A moment that tilts back onto a crystal axis on warming might seem to need a large loss of magnetic order. We tested this in a mean-field model of a ferromagnet with $J=7/2$ ions and a Curie temperature of 100 K, treating the weak crystal field to first order. The parameters are round model values, not those of a particular compound. Between 10 and 45 K the arrows in Fig. 1a close the whole angle to the axis, yet their tips retreat only about 10% from the dotted arc.

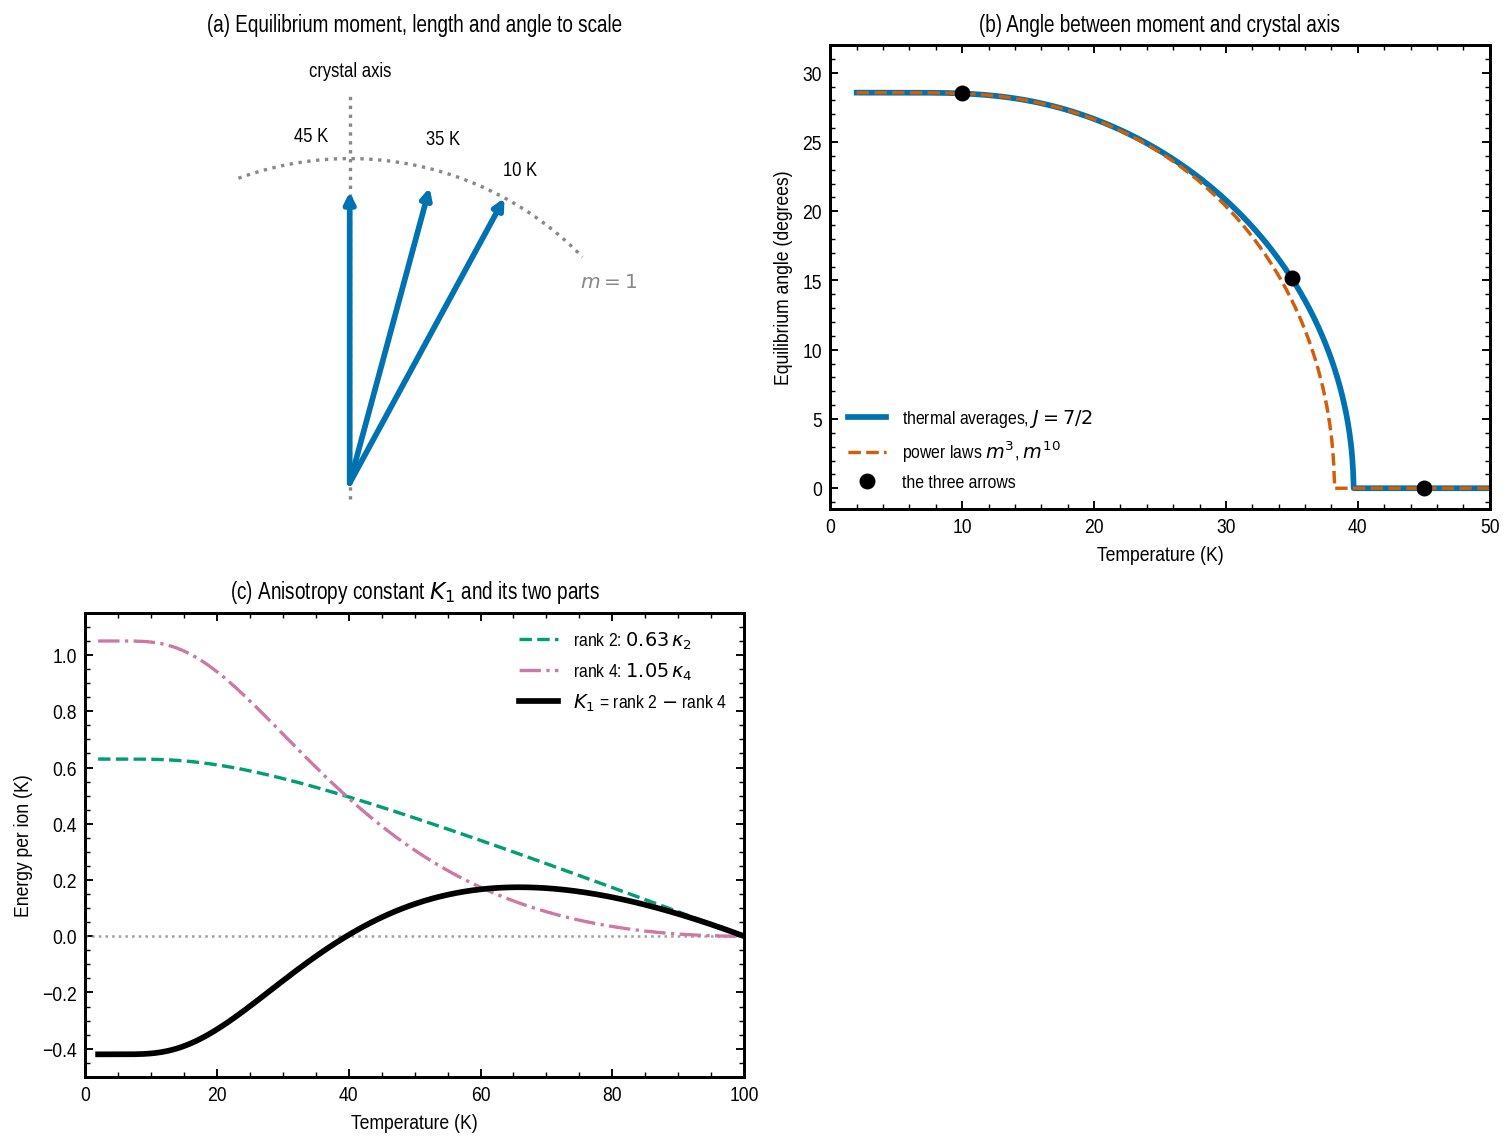

**Figure 1.** Spin reorientation in the model. (a) Equilibrium moment at three temperatures; the arc marks full saturation, $m=1$. (b) Tilt angle $\theta$ from thermal averages (solid) and from the low-temperature power laws (dashed). (c) $K_1$ and its rank-2 and rank-4 parts, where $\kappa_l$ is the rank-$l$ thermal average, equal to 1 at saturation. The anisotropy energy is $K_1\sin^2\theta+K_2\sin^4\theta$, with $K_2>0$.

The cause is a cancellation. While $K_1<0$, the moment lies at $\sin^2\theta=-K_1/2K_2$; it reaches the axis when the two parts of $K_1$ cross in Fig. 1c, at 39.7 K. Both parts are then 0.498 K, so rank 2 retains 79% of its initial 0.63 K, but rank 4 only 47% of its 1.05 K. Neither contribution changes sign; their difference does. Above the crossing $K_1$ even grows, up to about 66 K, while the magnetisation keeps falling.

The crossing also shows where the power laws $\kappa_2\approx m^3$ and $\kappa_4\approx m^{10}$ fail. There $m=0.923$, which gives $m^3=0.79$, as found, but $m^{10}=0.45$ instead of 0.47. This small underestimate of rank 4 is enough to bring the dashed curve in Fig. 1b to zero about 1.5 K too early.